DYSON SERIES FOR S AND THE FIRST BORN AMPLITUDE

1. Premises and conventions

A spinless, nonrelativistic particle of mass m moves in three dimensions. Its free Hamiltonian is H₀ = p²/(2m), and its full Hamiltonian is H = H₀ + V. The potential V(r) is real and local, and both ∫|V| d³r and ‖V‖₂² = ∫|V|² d³r are finite. By the Kato–Rellich theorem, H is then self-adjoint on the domain of H₀.

Plane waves are normalised in momentum:

⟨r|p⟩ = (2πħ)^(−3/2) exp(ip·r/ħ), ⟨p'|p⟩ = δ³(p'−p).

Energies are E = p²/(2m) and E' = p'²/(2m), and the wave-vector transfer is q = (p'−p)/ħ. The Fourier integral is

Ṽ(q) = ∫ V(r) exp(−iq·r) d³r, so that ⟨p'|V|p⟩ = Ṽ(q)/(2πħ)³.

Since ∫|V| d³r is finite, Ṽ is bounded and continuous. The interaction-picture potential is

V_I(t) = exp(iH₀t/ħ) V exp(−iH₀t/ħ).

T orders operators with later times to the left. "First order" means first order in λ after V is replaced by λV. Inner products ⟨χ,φ⟩ are antilinear in χ.

2. Results

(R1) Dyson series. S is the limit, for t → ∞ and t₀ → −∞, of the interaction-picture evolution U(t,t₀), and it is written

S = T exp[−(i/ħ) ∫ V_I(t) dt].

For a bounded potential V(t) with ‖V(t)‖ ≤ v(t) and ∫v dt finite, the series converges in norm. For the static V of section 1, the zeroth and first orders are established in section 4 with a bound on the remainder.

(R2) First-order S-matrix. Between wave packets,

⟨p'|S|p⟩ = δ³(p'−p) − 2πi δ(E'−E) ⟨p'|V|p⟩ + O(λ²).

(R3) Golden rule. For one particle in a cube of volume L³, the leading transition rate into a cone C of directions that excludes the forward direction satisfies, for large L,

L³ w(C) → (2π/ħ) ∫_C d³p'/(2πħ)³ |Ṽ(q)|² δ(E'−E).

(R4) First Born amplitude. Let f be defined by

⟨p'|S|p⟩ = δ³(p'−p) + [i/(2πmħ)] δ(E'−E) f(p',p).

Then, to first order,

f = −[m/(2πħ²)] ∫ V(r) exp(−iq·r) d³r,

and the differential cross-section to leading order is dσ/dΩ = |f|², with |p'| = |p|.

3. Proof of the Dyson series for a bounded potential

Let ψ(t) solve iħ ∂ψ/∂t = (H₀+V(t))ψ, and set ψ_I = exp(iH₀t/ħ)ψ. Differentiation gives

iħ ∂ψ_I/∂t = −H₀ψ_I + exp(iH₀t/ħ)(H₀+V)ψ = V_I(t)ψ_I.

With ψ_I(t) = U(t,t₀)ψ_I(t₀), integration yields

U(t,t₀) = 1 − (i/ħ) ∫ from t₀ to t ds V_I(s) U(s,t₀).

The right side is inserted into itself repeatedly. The term of order n is

U_n = (−i/ħ)ⁿ ∫ dt₁ … dt_n V_I(t₁)V_I(t₂)…V_I(t_n), over t > t₁ > t₂ > … > t_n > t₀.

Later times stand to the left. The cube t₀ < t_j < t divides into n! such regions, one for each ordering of the times. Relabelling the variables maps each region onto the one above, and T gives the same operator product in each. Therefore

U_n = (1/n!) (−i/ħ)ⁿ ∫ dt₁ … dt_n T[V_I(t₁)…V_I(t_n)], over the whole cube,

which is the term of order n in T exp.

For convergence, put Λ = (1/ħ)∫v dt. The free evolution is unitary, so ‖V_I(t)‖ = ‖V(t)‖ ≤ v(t). The ordered region contributes 1/n! of the cube integral of v(t₁)…v(t_n), hence ‖U_n‖ ≤ Λⁿ/n!. The sum converges in norm. Because U is unitary, the remainder after order n is at most Λⁿ⁺¹/(n+1)!, which tends to zero. These bounds hold uniformly in t and t₀ when v is integrable over all times, so the limits that define S may be taken term by term.

4. Proof of the first order for a static potential

A static V has constant ‖V_I(t)‖, so the bound of section 3 does not extend to infinite time. The spreading of wave packets supplies another bound.

Step 1: integrability in time. Let φ(p) be smooth and vanish outside a bounded region that stays away from p = 0. Such functions are dense. The free packet φ_t = exp(−iH₀t/ħ)φ obeys two estimates: from its momentum integral,

|φ_t(r)| ≤ (2πħ)^(−3/2) ∫|φ(p)| d³p,

and from the free propagator,

|φ_t(r)| ≤ [m/(2πħ|t|)]^(3/2) ∫|φ(r')| d³r'.

Since ‖V_I(t)φ‖ = ‖Vφ_t‖ ≤ ‖V‖₂ max|φ_t|, the norm is bounded near t = 0 and falls at least as |t|^(−3/2). Hence

N(φ) = ∫ ‖V_I(t)φ‖ dt, over all t, is finite.

Step 2: existence of S. Define Ω(t) = exp(iHt/ħ) exp(−iH₀t/ħ). Then

dΩ(t)φ/dt = (i/ħ) exp(iHt/ħ) V exp(−iH₀t/ħ)φ = (i/ħ) Ω(t)V_I(t)φ.

The norm of the right side is ‖V_I(t)φ‖/ħ, which is integrable. So Ω(t)φ has limits for t → ±∞, and by density and unitarity the limits exist on every state. The evolution is

U(t,t₀) = exp(iH₀t/ħ) exp[−iH(t−t₀)/ħ] exp(−iH₀t₀/ħ) = Ω(t)†Ω(t₀).

Its matrix elements therefore converge, and their limits define S.

Step 3: expansion. Differentiating ⟨Ω(t)χ, Ω(t₀)φ⟩ with respect to t and integrating again gives

⟨χ,U(t,t₀)φ⟩ = ⟨χ,φ⟩ − (i/ħ) ∫ from t₀ to t ds ⟨V_I(s)χ, U(s,t₀)φ⟩.   (A)

Integrating the derivative of Ω from t₀ to s gives

U(s,t₀)φ − φ = Ω(s)†[Ω(t₀)−Ω(s)]φ = −(i/ħ) ∫ from t₀ to s du U(s,u)V_I(u)φ.   (B)

The norm of (B) is at most N(φ)/ħ. Replacing U(s,t₀)φ by φ in (A) therefore changes the matrix element by at most N(χ)N(φ)/ħ². In the limit of infinite times,

|⟨χ,Sφ⟩ − ⟨χ,φ⟩ + (i/ħ) ∫⟨χ,V_I(t)φ⟩ dt| ≤ N(χ)N(φ)/ħ².

Under V → λV each N acquires a factor |λ|, so the right side is of order λ². The first-order term of S is thus −(i/ħ)∫V_I dt, as the Dyson series states.

Step 4: the energy delta function. In momentum space,

⟨χ,V_I(t)φ⟩ = ∫∫ d³p' d³p χ*(p') ⟨p'|V|p⟩ φ(p) exp[i(E'−E)t/ħ].

Use d³p = mp dE dΩ for both momenta and collect the pairs with E'−E = ε into a function G(ε):

⟨χ,V_I(t)φ⟩ = ∫ G(ε) exp(iεt/ħ) dε.

G is continuous and vanishes outside a bounded interval, because χ, φ and Ṽ are continuous and the packets have bounded energies. By step 1 its Fourier transform is integrable in t. The Fourier inversion theorem then gives

∫⟨χ,V_I(t)φ⟩ dt = 2πħ G(0).

Multiplication by −i/ħ produces −2πi G(0), and G(0) is the double momentum integral with δ(E'−E) in place of the phase factor. This proves (R2).

5. Proof of the golden rule

The square of δ(E'−E) is undefined, so probabilities are computed for a finite time τ and a finite cube, and the limits follow afterwards.

Take a cube of side L centred on the target, with periodic boundary conditions and V restricted to the cube. The states e_p = L^(−3/2) exp(ip·r/ħ) have unit norm, and their momenta form a lattice with cell volume (2πħ/L)³. Let the evolution run from −τ/2 to τ/2.

Equation (B) holds in the cube as well. As λ → 0, its norm bound shows that U(s,u) tends to 1 on each e_p, and by density and unitarity on each state. Hence

(U−1)e_p = −(i/ħ) ∫ V_I(u)e_p du + a vector whose norm divided by λ tends to zero.

The coefficient of λ² in the probability of leaving p for a set of other momenta is therefore the sum of the squared first-order amplitudes. For p' ≠ p and ε = E'−E the amplitude is

A(p') = −(i/ħ) [Ṽ_L(q)/L³] ∫ from −τ/2 to τ/2 exp(iεt/ħ) dt = −(i/ħ) [Ṽ_L(q)/L³] · 2 sin(ετ/2ħ)/(ε/ħ),

where Ṽ_L is the Fourier integral over the cube. Its square is |Ṽ_L|² K(ε)/L⁶, with

K(ε) = (τ²/ħ²) (sin u/u)², u = ετ/(2ħ).

Let P(C) be the sum of |A|² over final momenta in C. First let L → ∞ at fixed τ. The lattice sum becomes an integral with density L³/(2πħ)³, and Ṽ_L tends uniformly to Ṽ. The integral converges, since K is bounded by a constant times p'^(−4) at large p' while d³p' supplies p'² dp'. So

L³ P(C) → ∫_C d³p'/(2πħ)³ |Ṽ(q)|² K(E'−E).

Next let τ → ∞. From

sin²u/u² = d/du [Si(2u) − sin²u/u], Si(x) = ∫ from 0 to x (sin y)/y dy,

and Si(∞) = π/2, the integral of sin²u/u² over all real u is π. With dε = (2ħ/τ) du,

∫K(ε) dε = (τ²/ħ²)(2ħ/τ)π = 2πτ/ħ.

At any fixed distance from ε = 0, K/τ is at most 4/(τε²). Its integral there, weighted by the factor √E' from d³p' and the bounded |Ṽ|², vanishes as τ → ∞. Hence K/τ acts as (2π/ħ)δ(ε). Dividing L³P(C) by τ gives (R3).

6. Proof of the cross-section formula

The cross-section is the transition rate divided by the incident flux. One particle in the cube has density 1/L³ and speed p/m, so its flux is j = p/(mL³). The radial integral in (R3) is

∫ p'² dp' δ(p'²/(2m) − E) = p²/(p/m) = mp.

For an element dΩ of directions this gives

dσ/dΩ = (1/j) dw/dΩ = (m/p) (2π/ħ) [mp/(2πħ)³] |Ṽ(q)|² = |mṼ(q)/(2πħ²)|².

The volume L³ cancels. Comparing the definition of f in (R4) with (R2) gives

i f/(2πmħ) = −2πi ⟨p'|V|p⟩,

f = −4π²mħ Ṽ(q)/(2πħ)³ = −mṼ(q)/(2πħ²).

Its squared modulus is the cross-section just found, which completes the proof of (R4).

7. The static potential of H(1s)

The target is a hydrogen atom with its nucleus fixed at the origin and its electron held in the 1s state. The incident electron is treated as a particle in the resulting external potential, so exchange, target excitation and target distortion are excluded by premise.

Write m for the electron mass, C₀ = e²/(4πε₀) and a = ħ²/(mC₀) for the Bohr radius. The electron density is ρ(r) = exp(−2r/a)/(πa³). Splitting the charge into shells inside and outside radius r gives

V(r) = C₀ [−1/r + (1/r) ∫ from 0 to r 4πy²ρ(y) dy + ∫ from r to ∞ 4πyρ(y) dy].

The inner integral is 1 − (1 + 2r/a + 2r²/a²) exp(−2r/a), and the outer one is (1/a)(1 + 2r/a) exp(−2r/a). Their combination is

V(r) = −C₀ (1/r + 1/a) exp(−2r/a).

Near the origin |V|² grows as 1/r², which the volume element r² dr makes integrable, and the exponential secures convergence at large r. The premises on V are met.

For a central potential the angular integration gives Ṽ(q) = (4π/q)∫ rV(r) sin(qr) dr. With κ = 2/a, the two integrals needed, from 0 to ∞, are

∫ exp(−κr) sin(qr) dr = q/(κ²+q²),

∫ r exp(−κr) sin(qr) dr = 2κq/(κ²+q²)²,

the second being minus the κ-derivative of the first. Therefore

Ṽ(q) = −4πC₀ [1/(κ²+q²) + (2κ/a)/(κ²+q²)²] = −4πC₀a² (8+q²a²)/(4+q²a²)².

Since mC₀/ħ² = 1/a, (R4) yields

f(q) = 2a (8+q²a²)/(4+q²a²)².

The amplitude is positive for this attractive potential, and f(0) = a.

For elastic scattering through the angle θ, with k = p/ħ,

q = 2k sin(θ/2), q² = 2k²(1−cos θ).

The second relation gives 2π sin θ dθ = (π/k²) d(q²). With K₀ = k²a² and y = 4+q²a², the integrated cross-section is

σ = (4πa²/K₀) ∫ from 4 to 4+4K₀ (y+4)²/y⁴ dy.

Since (y+4)²/y⁴ = 1/y² + 8/y³ + 16/y⁴, an antiderivative is −1/y − 4/y² − 16/(3y³). Inserting the limits gives

σ = [πa²/(3K₀)] [7 − 3/(1+K₀) − 3/(1+K₀)² − 1/(1+K₀)³]
  = πa² (12 + 18K₀ + 7K₀²)/[3(1+K₀)³].

8. Numerical illustration: a 500 eV electron in atomic hydrogen

The model system is a process plasma containing hydrogen atoms in the 1s state, with an assumed atom density n = 10¹³ cm⁻³. Each atom has the potential of section 7. The atoms scatter independently, so their rates add.

The incident wave number follows from K₀ = 2mEa²/ħ²:

K₀ = 36.7, k = 11.5 Å⁻¹.

At the scattering angle θ = π/6 the transfer and the amplitude are

qa = 2√K₀ sin(π/12) = 3.14,
f = 0.0985 Å,
dσ/dΩ = f² = 0.00970 Å² per steradian.

The scattering angle θ varies from the forward to the backward direction in the plot of dσ/dΩ, with the energy held fixed at 250, 500 or 1000 eV. All three curves start from the same forward value a² = 0.280 Å² per steradian and fall as θ grows. At higher energy the fall is steeper near the forward direction, and the cross-section is smaller at every nonzero angle.

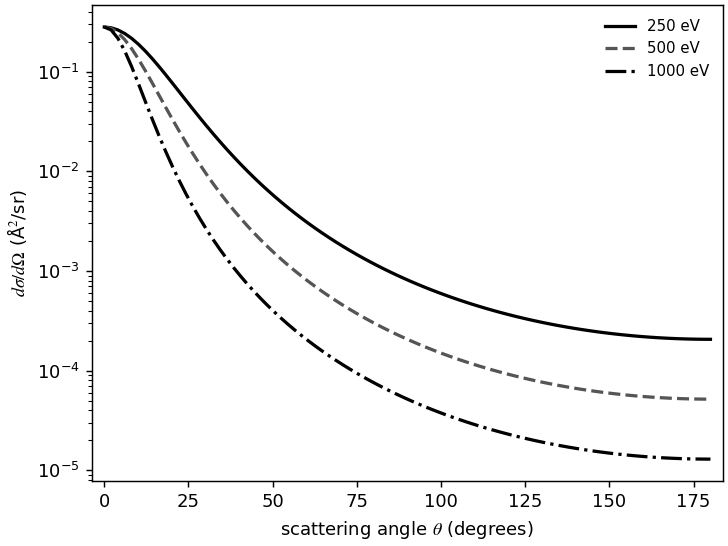

Integration over all directions gives

σ = 0.0552 Å².

The electron speed is √(2E/m) = 1.33 × 10⁷ m/s. An electron passing atoms of density n has the elastic collision rate

nσ√(2E/m) = 7.32 × 10⁴ s⁻¹.

The cross-sections are first Born values for the static potential. The collision rate also rests on the assumed density and belongs to the model plasma.